MOBILITY MAXIMUM OF A HIGHLY CHARGED SPHERE WITH A THIN DOUBLE LAYER

1. Premises and conventions

- Rigid insulating sphere, radius a, in an unbounded symmetric z:z electrolyte (z > 0). Bulk number density of each ion: n∞. Temperature T, permittivity ε, viscosity η; ε and η are uniform up to the particle surface.
- Uniform applied field E along the polar axis (θ = 0). Steady state, creeping flow, first order in E.
- ζ is the potential where the diffuse layer starts. Fluid velocity relative to the particle vanishes there, and no ions move behind that plane.
- Take ζ > 0. Counterions (index c) are then anions, coions (index o) cations. For ζ < 0 the ions swap roles and the velocity changes sign, so the result below holds for the magnitude.
- Point ions; the equilibrium layer obeys the Poisson-Boltzmann equation.
- Thin layer: it is locally flat, and the electrochemical potentials of the ions are constant across it to leading order in 1/κa, where κ² = 2z²e²n∞/(εkT).

Potentials are in units of kT/(ze). Definitions:

y = ze|ζ|/kT, t₀ = exp(y/2), V₀ = ε(kT/ze)²/η, m = 2V₀/D, Du = (1 + m) t₀/(κa).

D is the diffusivity of the counterion. V₀ has the dimension of a diffusivity, so m and Du are pure numbers.

Limit taken: κa → ∞ and y → ∞ with Du fixed. Then t₀/κa stays finite, while 1/κa, y/κa and 1/t₀ go to zero.

2. Equilibrium layer

Let X = κx be the scaled distance from the surface and ψ(X) the scaled potential. Poisson-Boltzmann:

ψ″ = sinh ψ, ψ(0) = y, ψ(∞) = 0.

Multiply by ψ′ and integrate from infinity: ψ′² = 2(cosh ψ − 1) = 4 sinh²(ψ/2). The potential decays outwards, so ψ′ = −2 sinh(ψ/2).

Put t = exp(ψ/2), which falls from t₀ to 1. Then

dt/dX = (t/2)ψ′ = −(t² − 1)/2, so dX = −2 dt/(t² − 1).

The ion densities are n_c = n∞t² and n_o = n∞/t². Their scaled excess beyond X is

∫_X^∞ (t² − 1) dX = ∫_1^t 2 dt = 2(t − 1),
∫_X^∞ (1/t² − 1) dX = −∫_1^t (2/t²) dt = 2(1/t − 1).

At X = 0 the first grows like 2t₀; the second stays bounded. The counterion excess is the large one.

3. Flow inside the layer

Let φ_c and φ_o be the field-induced changes of the electrochemical potentials, divided by kT. With ∇ₛ the gradient along the surface, Φ the electric potential and ρ the charge density,

kT(n_c∇ₛφ_c + n_o∇ₛφ_o) = kT∇ₛ(n_c + n_o) + ρ∇ₛΦ.

Define P = p − kT(n_c + n_o). The tangential force per volume, −∇ₛp − ρ∇ₛΦ, becomes

−∇ₛP − kT(n_c∇ₛφ_c + n_o∇ₛφ_o).

Since φ_c and φ_o do not vary across the layer, the normal force balance makes P constant across it, to leading order. Evaluate ∇ₛP at the outer edge. There ρ = 0, both densities are n∞ to zeroth order, and the pressure gradient of the outer flow, of order ηu/a², is dropped against layer forces of order ηκ²u. Hence

∇ₛP = −kT n∞(∇ₛφ_c + ∇ₛφ_o).

The viscous force balances the rest:

η d²u/dx² = kT n∞[(t² − 1)∇ₛφ_c + (1/t² − 1)∇ₛφ_o].

From the definition of κ, kT n∞/(ηκ²) = V₀/2. Write therefore

u = −(V₀/2)[v_c∇ₛφ_c + v_o∇ₛφ_o],

with v_c″ = −(t² − 1), v_o″ = −(1/t² − 1) in the variable X. Both v vanish at X = 0, and both slopes vanish outside. One integration, using section 2:

v_c′ = 2(t − 1), v_o′ = 2(1/t − 1).

A second integration gives the values outside the layer:

v_c(∞) = ∫_1^{t₀} 4 dt/(t + 1) = 4L_c, L_c = ln[(1 + t₀)/2],
v_o(∞) = −∫_1^{t₀} 4 dt/[t(t + 1)] = 4L_o, L_o = ln[(1 + 1/t₀)/2].

The slip velocity relative to the particle is

uₛ = −2V₀[L_c∇ₛφ_c + L_o∇ₛφ_o].

For t₀ → ∞: L_c → y/2 − ln 2 and L_o → −ln 2.

4. Ion flux along the layer

The excess counterion flux along the surface has two parts.

(a) Diffusion and migration:

−D∇ₛφ_c ∫(n_c − n∞) dx = −(2Dn∞/κ)(t₀ − 1)∇ₛφ_c.

(b) Convection, ∫(n_c − n∞)u dx. The weight is n_c − n∞ because fluid volume is conserved too: the part n∞u of the ion flux is balanced by the normal outflow of the fluid that carries it. For the v_c part integrate by parts. The boundary terms vanish, since v_c(0) = 0 and the excess beyond X vanishes at infinity:

∫_0^∞ (t² − 1)v_c dX = ∫_0^∞ 4(t − 1)² dX = ∫_1^{t₀} 8(t − 1)/(t + 1) dt = 8[t₀ − 1 − 2L_c].

For the v_o part, in the same way,

∫_0^∞ 4(t − 1)(1/t − 1) dX = −8 ln[(1 + t₀)²/(4t₀)].

This grows like y and is dropped against t₀. The leading convective flux is

−(n∞V₀/2κ)(8t₀)∇ₛφ_c = −(2n∞t₀/κ)(2V₀)∇ₛφ_c.

Sum of (a) and (b), with 2V₀ = mD:

Jₛ = −(2Dn∞t₀/κ)(1 + m)∇ₛφ_c = −2aDu·Dn∞∇ₛφ_c.

For coions the diffusive excess is of order n∞/κ, and the convective excess grows at most like y n∞/κ. Relative to the bulk flux they are of order 1/κa and y/κa, and vanish in the limit taken.

5. Fields outside the layer

Outside, the liquid is electroneutral. Convection of ions, u·∇n, is second order in E because the unperturbed density is uniform. Each ion flux is thus −D_i n∞∇φ_i plus a divergence-free part n∞u, and

∇²φ_c = 0, ∇²φ_o = 0.

Let b = zeE/kT. Far away the density is unperturbed and the scaled potential is −br cos θ, so φ_c → br cos θ and φ_o → −br cos θ. The decaying solutions of the same symmetry give

φ_c = b cos θ (r + C_c a³/r²), φ_o = −b cos θ (r + C_o a³/r²).

Counterion balance at r = a: what leaves the layer outwards, −Dn∞∂φ_c/∂r, plus the surface divergence of Jₛ is zero. Hence

∂φ_c/∂r = −2aDu ∇ₛ²φ_c.

On the sphere ∇ₛ²cos θ = −2 cos θ/a². Inserting φ_c:

1 − 2C_c = 4Du(1 + C_c), so C_c = (1 − 4Du)/(2 + 4Du).

For coions ∂φ_o/∂r = 0, so C_o = 1/2. The coion diffusivity drops out. The surface amplitudes are

1 + C_c = (3/2)/(1 + 2Du), 1 + C_o = 3/2.

Concentration polarisation: outside the layer the relative change of salt density is

δn/n∞ = (φ_c + φ_o)/2 = −(3/2)[Du/(1 + 2Du)] b a³ cos θ/r².

For ζ > 0 salt is depleted on the side towards which E points, and enriched on the other. The change vanishes for Du → 0.

6. Particle velocity

Particle and layer together carry no net charge, so to first order in E no net electric force acts on them. For a force-free sphere with slip velocity uₛ the reciprocal theorem of Stokes flow gives

U = −⟨uₛ⟩, the average being taken over the sphere.

On the surface φ_c = K_c a cos θ and φ_o = K_o a cos θ, with

K_c = (3/2)b/(1 + 2Du), K_o = −(3/2)b.

The axial component of ∇ₛ(Ka cos θ) is K sin²θ. Its average is K·(1/2)∫_0^π sin³θ dθ = K·(2/3). Therefore

U = (4V₀/3)(L_cK_c + L_oK_o) = 2V₀b[L_c/(1 + 2Du) − L_o].

Since V₀b = [εkT/(zeη)]E, the mobility U/E in units of εkT/(zeη) is

M = 2[L_c/(1 + 2Du) − L_o].

Insert the large-y forms of L_c and L_o:

M = (y − 2 ln 2)/(1 + 2Du) + 2 ln 2,

or, over a common denominator,

M = (y + 4Du ln 2)/(1 + 2Du), Du = (1 + m)exp(y/2)/(κa). (Result)

For Du → 0 this becomes M = y, which is Smoluchowski's law.

7. Maximum and plateau

Vary y at fixed κa and m. Then dDu/dy = Du/2. The quotient rule gives dM/dy = N/(1 + 2Du)², where

N = (1 + 2Du ln 2)(1 + 2Du) − (y + 4Du ln 2)Du
= 1 + Du(2 + 2 ln 2 − y).

The terms in Du² cancel. For y ≤ 2 + 2 ln 2, N ≥ 1 and M rises. For larger y the product Du(y − 2 − 2 ln 2) grows steadily from zero without bound, so N changes sign once, from plus to minus. M has a single maximum, at y* given by

Du*(y* − 2 − 2 ln 2) = 1.

Put w = (y* − 2 − 2 ln 2)/2. Then exp(y*/2) = 2e·exp(w), with e here the base of natural logarithms, and the condition reads

w exp(w) = κa/[4e(1 + m)].

The solution is the Lambert function W, taken on its positive branch:

y* = 2 + 2 ln 2 + 2w, w = W(κa/[4e(1 + m)]).

Height: Du* = 1/(2w). Then

M* = (y* − 2 ln 2)/(1 + 1/w) + 2 ln 2 = 2(1 + w)·w/(1 + w) + 2 ln 2,

M* = 2 ln 2 + 2w = y* − 2.

At the peak the reduced mobility thus lies below Smoluchowski's value for the same ζ. As W is increasing, a larger κa raises the peak and moves it to larger y; a larger m does the opposite.

Plateau: for y → ∞ at fixed κa, Du grows exponentially, so (y − 2 ln 2)/(1 + 2Du) → 0 and

M → 2 ln 2.

Reason: K_c → 0, so the counterion electrochemical potential becomes uniform over the surface and its slip term dies out. What remains is the coion term, −2L_o = 2 ln 2.

For y > 2 ln 2 the formula gives M > 2 ln 2. Every reduced mobility between 2 ln 2 and M* therefore belongs to two values of y, one on each side of y*.

The plot below shows the leading-order result for M against y at three values of κa, with m fixed at 0.467, the value of the illustration in section 8. Each curve rises to a single maximum below Smoluchowski's line and then falls towards the common plateau 2 ln 2. With larger κa the peak is higher and lies at larger y.

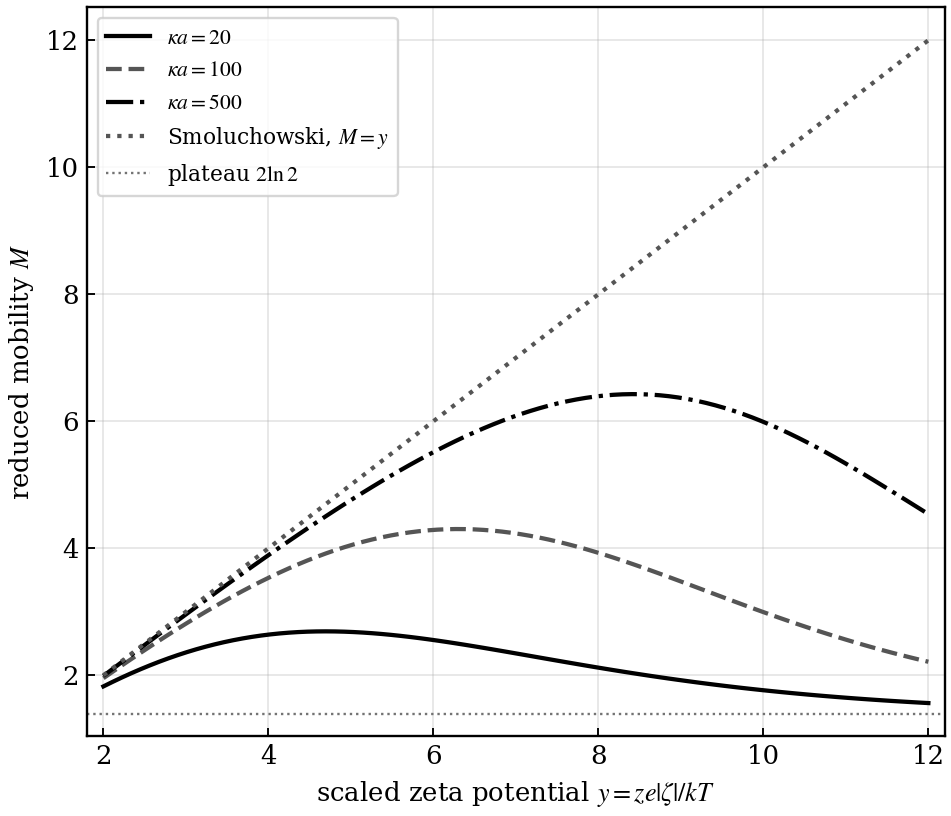

8. Illustration: hematite particle near the peak

Model: a hematite particle that meets the premises of section 1, with κa = 20, in a 1:1 electrolyte at 298 K. Assumed solution parameters: relative permittivity 80, viscosity 0.001 Pa s, counterion diffusivity 2 × 10⁻⁹ m²/s.

Step 1. kT/e = 25.7 mV, and m = 2ε(kT/e)²/(ηD) = 0.467.

Step 2. κa/[4e(1 + m)] = 1.25, so w = 0.653.

Step 3. The peak lies at y* = 4.69, that is |ζ| = 120 mV, where Du* = 0.766.

Step 4. The peak height is M* = 2.69. The unit εkT/(eη) is 1.82 × 10⁻⁸ m²/(V s), so the largest mobility is 4.90 × 10⁻⁸ m²/(V s). Smoluchowski's law at the same ζ would give 8.53 × 10⁻⁸ m²/(V s).

Step 5. A reduced mobility of 2.6 corresponds to two potentials, |ζ| = 97.0 mV and |ζ| = 147 mV.

Size of dropped terms: in the convective flux of section 4, t₀ = 10.4 was kept and 1 + 2L_c = 4.49 was dropped at the peak. The values above are thus those of the leading-order formula for this model particle, with finite-κa corrections left out.